Appendix: Precessional switching time with residual perpendicular anisotropy

A.1 Premises and conventions

A voltage pulse lowers the perpendicular anisotropy of the free layer of a memory cell, and the magnetization precesses about an in-plane bias field. This appendix derives the time it takes to go from one pole to the other when the pulse leaves part of the anisotropy in place. The premises are the following.

(i) The layer is a single domain with magnetization M_s m, where M_s is constant and m = (m_x, m_y, m_z) is a unit vector. The film normal is ẑ, and the poles are m = ±ẑ.

(ii) A constant bias field of strength H > 0 points along x̂. During the pulse the energy density is

w = −μ₀M_s H m_x − ½ μ₀M_s H_p m_z².   (1)

The residual anisotropy field H_p contains the interface, bulk and demagnetizing contributions together. It is positive if the normal is an easy axis and negative if the film plane is an easy plane. There is no anisotropy within the plane.

(iii) The pulse is rectangular and starts at t = 0, so that H_p is constant while it lasts.

(iv) There is no damping, no thermal field and no current-induced torque. The motion obeys the Landau–Lifshitz equation

dm/dt = −γμ₀ m × H_eff,   H_eff = −(1/μ₀M_s) ∂w/∂m = H x̂ + H_p m_z ẑ,   (2)

where γ > 0 is the magnitude of the gyromagnetic ratio.

(v) At t = 0 the magnetization is at the pole m = +ẑ. Section A.7 replaces this premise by a tilted start.

SI units are used: H and H_p are in A/m, their values are quoted as μ₀H and μ₀H_p in tesla, and γ is in radians per second and tesla. We define

ω = γμ₀H,   τ = ωt,   κ = H_p/(2H),   k = |κ|.   (3)

The complete elliptic integral of the first kind is written as a function of the modulus k, not of the parameter k²:

K(k) = ∫₀^(π/2) dθ/√(1 − k² sin²θ),   0 ≤ k < 1.   (4)

The pole-to-pole time t_π is the first time at which m = −ẑ.

A.2 Equations of motion and the orbit

In units of H the effective field is (1, 0, 2κm_z). Writing out the cross product in (2) and using the time τ gives

dm_x/dτ = −2κ m_y m_z,   (5a)
dm_y/dτ = −m_z (1 − 2κ m_x),   (5b)
dm_z/dτ = m_y.   (5c)

These equations conserve two quantities. The first is |m|², because the right side of (2) is perpendicular to m. The second is the reduced energy

u = w/(μ₀M_s H) = −m_x − κ m_z²,   (6)

since (5a) and (5c) give du/dτ = 2κm_y m_z − 2κm_z m_y = 0.

At the starting pole u = −κ. Setting (6) equal to this value fixes m_x along the whole orbit:

m_x = κ (1 − m_z²).   (7)

The normalization m_y² = 1 − m_z² − m_x² then fixes the magnitude of m_y:

m_y² = (1 − m_z²) [1 − k²(1 − m_z²)].   (8)

For k < 1 the square bracket is positive for every m_z between −1 and 1, so m_y vanishes at the two poles and nowhere between them. For k > 1 the right side of (8) would be negative where 1 − m_z² > 1/k². Since m_z starts at 1 and varies continuously, it then obeys

m_z ≥ √(1 − 1/k²) > 0   (k > 1),   (9)

and no pulse length brings the magnetization to the equator m_z = 0. Sections A.3 and A.4 take k < 1, and Section A.5 treats the boundary k = 1.

A.3 Solution and pole-to-pole time

Put m_z = cos θ. Equations (5c) and (8) become

sin²θ (dθ/dτ)² = sin²θ (1 − k² sin²θ).   (10)

The factor sin²θ vanishes at the starting point, so it cannot simply be divided out there. We therefore use (10) to construct a candidate solution and verify it in the full system (5). Let

D(θ) = √(1 − k² sin²θ),

and define θ(τ) by

τ = ∫₀^θ dφ/D(φ),   so that   dθ/dτ = D(θ).   (11)

Because D lies between √(1 − k²) > 0 and 1, the integral increases strictly and without bound, and θ(τ) is defined for all τ ≥ 0. The candidate suggested by (7), (8) and (5c) is

m_x = κ sin²θ,   m_y = −D sin θ,   m_z = cos θ.   (12)

It equals +ẑ at τ = 0. With d/dτ = D d/dθ and D dD/dθ = −k² sin θ cos θ, its derivatives are

dm_x/dτ = 2κD sin θ cos θ = −2κ m_y m_z,

dm_y/dτ = −D² cos θ + k² sin²θ cos θ = −cos θ (1 − 2k² sin²θ) = −m_z (1 − 2κ m_x),

dm_z/dτ = −D sin θ = m_y.

These are the three equations (5). Their right sides are polynomials in m, so the Picard–Lindelöf theorem makes the solution with a given initial value unique. Hence (11) and (12) describe the motion. In terms of the Jacobi elliptic functions of modulus k, defined by sn τ = sin θ, cn τ = cos θ and dn τ = D, the solution reads m = (κ sn²τ, −sn τ dn τ, cn τ).

The opposite pole is first reached at θ = π. The function D is symmetric about θ = π/2, so the integral (11) from 0 to π is twice the integral (4). The result is

t_π = [2/(γμ₀H)] K(k),   k = |H_p|/(2H) < 1.   (13)

The same symmetry places the equator crossing at t_π/2. There m = (κ, −k′, 0), where k′ = √(1 − k²) is the complementary modulus. The orbit thus leaves the y–z plane by a largest angle arcsin k, toward +x̂ for H_p > 0 and toward −x̂ for H_p < 0. Since D has period π, the motion has period 2t_π. A pulse lasting an odd multiple of t_π ends at −ẑ, and one lasting an even multiple ends at +ẑ.

The time (13) does not depend on the sign of H_p. The reason is visible in (5): the replacement of (κ, m_x) by (−κ, −m_x) leaves the equations and the starting pole unchanged.

A.4 Small residual field

For H_p = 0 we have D = 1 and K = π/2. The magnetization rotates uniformly about x̂, and the pole-to-pole time is

t₀ = π/(γμ₀H).   (14)

The integrand of (4) increases with k at every θ between 0 and π/2. A residual field of either sign therefore lengthens the time, and does so monotonically in |H_p|.

To find by how much, expand the integrand by the binomial series,

1/D = Σ bₙ k²ⁿ sin²ⁿθ,   bₙ = (2n)!/[4ⁿ (n!)²],

with n running from 0 to ∞. For k < 1 the series converges uniformly in θ and may be integrated term by term. Wallis's integral of sin²ⁿθ from 0 to π/2 equals (π/2)bₙ, so

t_π/t₀ = Σ bₙ² k²ⁿ = 1 + k²/4 + (3/8)² k⁴ + … .   (15)

The leading relative change is k²/4 = [H_p/(4H)]², and there is no term linear in H_p. The coefficients decrease, because bₙ₊₁/bₙ = (2n + 1)/(2n + 2) < 1. The terms from n = 2 onward are thus bounded by a geometric series:

0 ≤ t_π/t₀ − 1 − k²/4 ≤ (3/8)² k⁴/(1 − k²).   (16)

A.5 The logarithmic divergence at k = 1

Substitute θ = π/2 − φ in (4). The radicand becomes k′² + k² sin²φ. Splitting the numerator as 1 = cos φ + (1 − cos φ) gives K = I₁ + I₂, with

I₁ = ∫₀^(π/2) cos φ dφ/√(k′² + k² sin²φ),

I₂ = ∫₀^(π/2) (1 − cos φ) dφ/√(k′² + k² sin²φ).

The first integral is elementary in the variable sin φ:

I₁ = (1/k) arsinh(k/k′) = (1/k) ln[(1 + k)/k′].

As k → 1 its difference from ln(2/k′) tends to zero, because (1 − k) ln k′ → 0.

In the second integral the radicand equals sin²φ + k′² cos²φ, which is at least sin²φ. The integrand is therefore bounded by (1 − cos φ)/sin φ = tan(φ/2), and it tends to this function as k′ → 0. By the dominated convergence theorem I₂ tends to the integral of tan(φ/2) from 0 to π/2, which is ln 2.

Adding the two parts gives K = ln(4/k′) + o(1), where o(1) stands for terms that vanish as k → 1. With k′² = (1 − k)(1 + k) and 1 + k → 2, equation (13) becomes

γμ₀H t_π = 2 ln(4/k′) + o(1) = ln[8/(1 − k)] + o(1).   (17)

The time diverges logarithmically as |H_p| approaches 2H from below.

At k = 1 itself, (11) reduces to dθ/dτ = cos θ for θ < π/2, with the solution sin θ = tanh τ. Equation (12) gives

m = (κ tanh²τ, −tanh τ sech τ, sech τ),   κ = ±1.   (18)

This orbit approaches the point (κ, 0, 0) as τ → ∞ and never crosses the equator. That point is a fixed point of (5). Near it the linearized equations are dm_y/dτ = m_z and dm_z/dτ = m_y, with eigenvalues +1 and −1, so it is a saddle. For k < 1 the equator crossing (κ, −k′, 0) moves onto this saddle as k → 1. Together, (9), (13) and (18) show that under premises (i) to (v) the opposite pole is reached if and only if |H_p| < 2H.

A.6 Relation to the static barrier

The condition for reversal differs from the condition that the energy barrier vanish. At fixed m_z the energy (6) is lowest for m_y = 0 and m_x ≥ 0. On this half circle

u = −m_x − κ(1 − m_x²),   du/dm_x = −1 + 2κm_x.

For κ ≤ 1/2 the energy falls all the way to m_x = 1, and the minimum is at m = x̂. For κ > 1/2 there are two minima, one in each hemisphere, at

m_x = 1/(2κ) = H/H_p,   u = −κ − 1/(4κ).   (19)

Any path between them crosses the equator, where the lowest energy is u = −1, at x̂. The half circle attains this value as its highest point between the minima. The barrier is therefore

Δu = κ + 1/(4κ) − 1 = (2κ − 1)²/(4κ).   (20)

A barrier is present for H_p > H, whereas reversal from the pole is possible up to H_p = 2H. In the interval H < H_p < 2H the magnetization passes the remaining barrier because its conserved energy, u = −κ, lies above the value −1 at the top of the barrier.

A.7 Start from the tilted resting state

Let the anisotropy field before and after the pulse be H₀ > H. By (19), with H₀ in place of H_p, the resting states are (s, 0, ±c), where s = H/H₀ and c = √(1 − s²). Premise (v) corresponds to the limit s → 0. We now start instead from (s, 0, c) and keep premises (i) to (iv).

Conservation of u gives m_x = s + κ(c² − m_z²), and normalization gives

m_y² = (c² − m_z²) [1 − 2κs − κ²(c² − m_z²)].

With m_z = c cos θ, the counterpart of (11) and (12) is

m = (s + κc² sin²θ, −cG sin θ, c cos θ),
dθ/dτ = G = √(1 − 2κs − κ²c² sin²θ).   (21)

Differentiation as in Section A.3, now with G dG/dθ = −κ²c² sin θ cos θ, confirms that (21) satisfies (5). The smallest value of G², at θ = π/2, factorizes as [1 − κ(1 + s)][1 + κ(1 − s)]. It is positive for

−1/(1 − s) < κ < 1/(1 + s).   (22)

In this range θ reaches π, where m = (s, 0, −c). This is the other resting state, so the magnetization stays there if the pulse ends at that moment. Taking the factor √(1 − 2κs) out of G and integrating dθ/G from 0 to π gives the transit time

t_s = [2/(γμ₀H)] K(k_s)/√(1 − 2κs),   k_s² = κ²c²/(1 − 2κs).   (23)

For s → 0, equations (22) and (23) return the condition and the time in (13). For s > 0, expansion in κ gives t_s/t₀ = 1 + κs + O(κ²), where κs = H_p/(2H₀). A tilted start thus introduces a term linear in the residual field, and the time depends on the sign of H_p.

A.8 Numerical illustration

Consider a fast model cell with a bias μ₀H = 100 mT and a residual field μ₀H_p = 50 mT during the pulse. We assume a g factor of 2, so that γ = gμ_B/ħ = 1.759 × 10¹¹ rad/(s T), with μ_B the Bohr magneton. The times below are those of this model.

The precession rate is ω = 1.759 × 10¹⁰ rad/s, and complete removal of the anisotropy would give t₀ = 178.6 ps. The modulus is k = 0.25, so the residual field lies below the limit for reversal, 2μ₀H = 200 mT. It also lies below μ₀H, so the energy during the pulse has its minimum at x̂. With K(k) = 1.5962, equation (13) gives

t_π = 181.5 ps.

The residual field lengthens the pulse by 2.9 ps, or 1.62 %. The term k²/4 of (15) accounts for 1.56 %. The remainder, 0.0574 %, respects the bound of 0.0586 % set by (16). The magnetization crosses the equator at 90.8 ps, at an angle of 14.5° from the y–z plane.

The exact time (13) is compared in the figure with the small-field form t₀(1 + k²/4) and the logarithmic form (17), for a varying residual field at the fixed bias μ₀H = 100 mT. The small-field form follows the exact time closely up to about H_p = H, where the static barrier appears without leaving any feature in t_π. Beyond that the time rises ever more steeply and joins the logarithmic form, diverging as μ₀H_p approaches 2μ₀H = 200 mT.

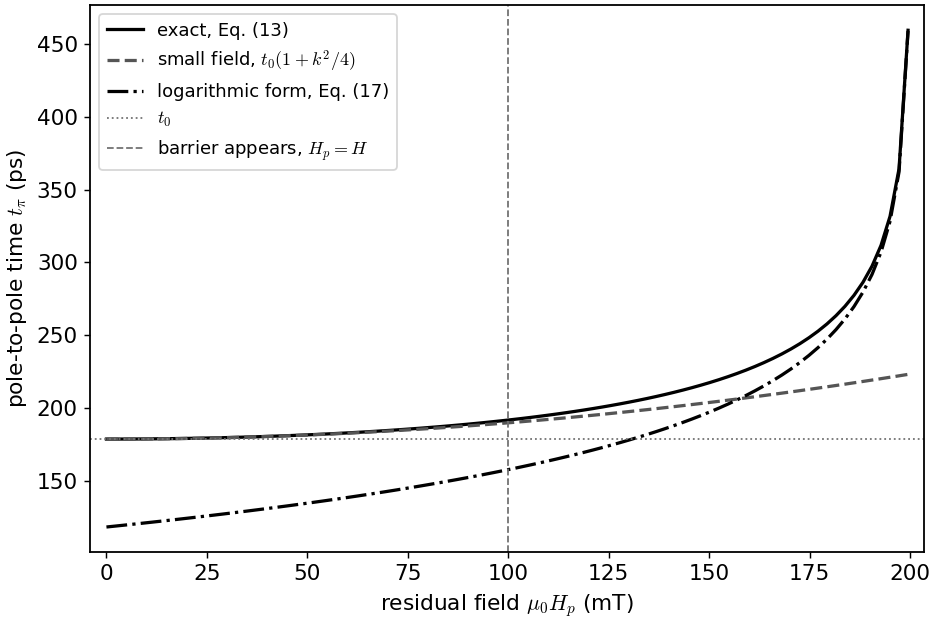

If the same cell starts from its resting state, with an assumed resting anisotropy field μ₀H₀ = 500 mT, then s = 0.20 and k_s = 0.258. Condition (22) holds, and (23) gives t_s = 191.5 ps. For these parameters the tilted start adds 10.0 ps to t_π, more than the 2.9 ps by which t_π exceeds t₀.